## Problem: alcohol-driven stress at a pinned water edge

I model water on an oxide stripe bordered by hydrogen-terminated silicon. The contact line is pinned at the border, $x=0$, and the film over the oxide is a thin wedge $h=\theta x$, with $x$ pointing toward the bulk liquid. Nitrogen carrying dilute isopropanol flows above it.

**Given**
- wedge angle $\theta$ = 0.05 rad
- wedge length $L$ = 5000 nm
- uniform alcohol uptake $J$ = 10⁻⁷ mol/(m² s), per projected area

**Assumed model parameters**
- diffusivity of alcohol in water $D$ = 10⁻⁹ m²/s
- tension slope $\beta=-d\gamma/dc$ = 4 × 10⁻⁵ N m²/mol
- viscosity $\eta$ = 10⁻³ Pa s

**Premises.** The state is steady and isothermal, and the wedge shape is held fixed. Mixing across the depth is rapid, so $c=c(x)$. Lateral diffusion dominates advection. No alcohol crosses the solid or the contact line, and lateral transport within the surface layer is left out. At $x=L$ the bulk holds $c=0$. Gas shear, net volume flow and the volume added by uptake are set to zero.

**Find** (a) the surface stress and its direction, (b) the tension difference along the wedge, and (c) whether the neglect of advection is consistent.

## Solution

**(a) Stress.** Per unit width, the alcohol absorbed between the contact line and $x$ must leave by diffusion through the depth $h$:

$$-D\,\theta x\,\frac{dc}{dx}=\int_0^x J\,ds=Jx .$$

The factor $x$ cancels:

$$\frac{dc}{dx}=-\frac{J}{D\theta},\qquad c(x)=\frac{J(L-x)}{D\theta}.$$

The tangential stress on the liquid equals the tension gradient:

$$\tau=\frac{d\gamma}{dx}=-\beta\frac{dc}{dx}=\frac{\beta J}{D\theta}.$$

My numbers give

- $dc/dx$ = −(10⁻⁷ mol/(m² s)) / [(10⁻⁹ m²/s)(0.05)] = −2000 mol/m⁴
- $\tau$ = (4 × 10⁻⁵ N m²/mol)(2000 mol/m⁴) = **0.0800 Pa**

The stress is positive and independent of $x$: it pulls the surface toward the bulk, where there is less alcohol and the tension is higher.

**(b) Tension difference.** Integrating the constant stress,

$$\gamma(L)-\gamma(0)=\tau L .$$

This is (0.0800 Pa)(5000 nm) = **4.00 × 10⁻⁷ N/m**.

**(c) Advection check.** In the thin film, $\eta\,\partial^2u/\partial z^2$ is independent of $z$, so $u$ is quadratic in $z$. I impose $u=0$ at the solid, $\eta\,\partial u/\partial z=\tau$ at $z=h$, and zero net flow:

$$u=\frac{\tau}{\eta}\left(\frac{3z^2}{4h}-\frac z2\right),\qquad u(h)=\frac{\tau h}{4\eta}.$$

The flow reverses at $z=2h/3$: liquid above this height moves toward the bulk, and liquid below it returns toward the contact line. The curves give $u$ against $z/h$ at $x=L$ and $x=L/2$, with $\theta$ = 0.05 rad, $L$ = 5000 nm, $\tau$ = 0.0800 Pa and $\eta$ = 10⁻³ Pa s held fixed. At equal $z/h$, the speed at $x=L/2$ is half that at $x=L$.

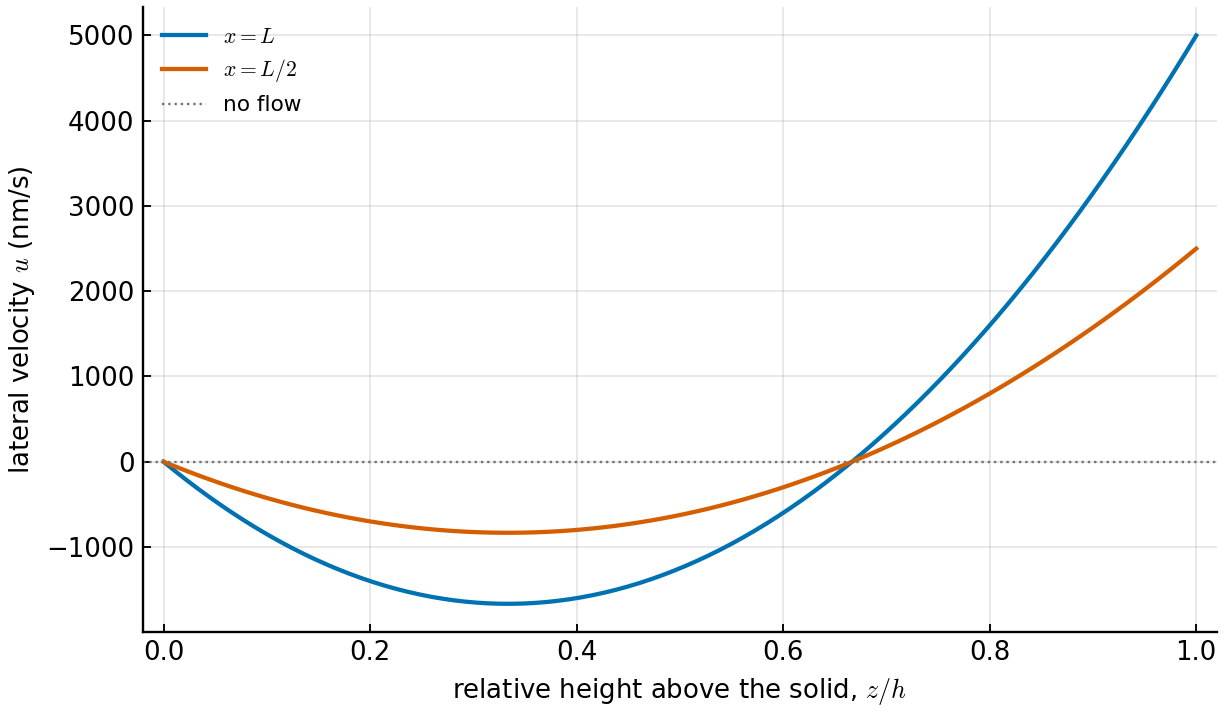

The strongest return flow, at $z=h/3$, has speed $\tau h/(12\eta)$, so the surface speed is the largest in the depth. I compare the advection term $u(h)\,|dc/dx|$ with the diffusion term, whose magnitude is $J/h$:

$$P(x)=\frac{u(h)\,|dc/dx|}{J/h}=\frac{u(h)\,x}{D}=\frac{\beta Jx^2}{4\eta D^2}.$$

$P$ grows with $x$, so I test it at $x=L$:

- $h(L)$ = (0.05)(5000 nm) = 250 nm
- $u(h)$ = (0.0800 Pa)(250 nm) / [4(10⁻³ Pa s)] = 5.00 × 10⁻⁶ m/s
- $P(L)$ = (5.00 × 10⁻⁶ m/s)(5000 nm) / (10⁻⁹ m²/s) = **0.0250**

This is below 1/20 at the outer end and smaller everywhere inside, so the diffusion-dominated premise is consistent for this model wedge.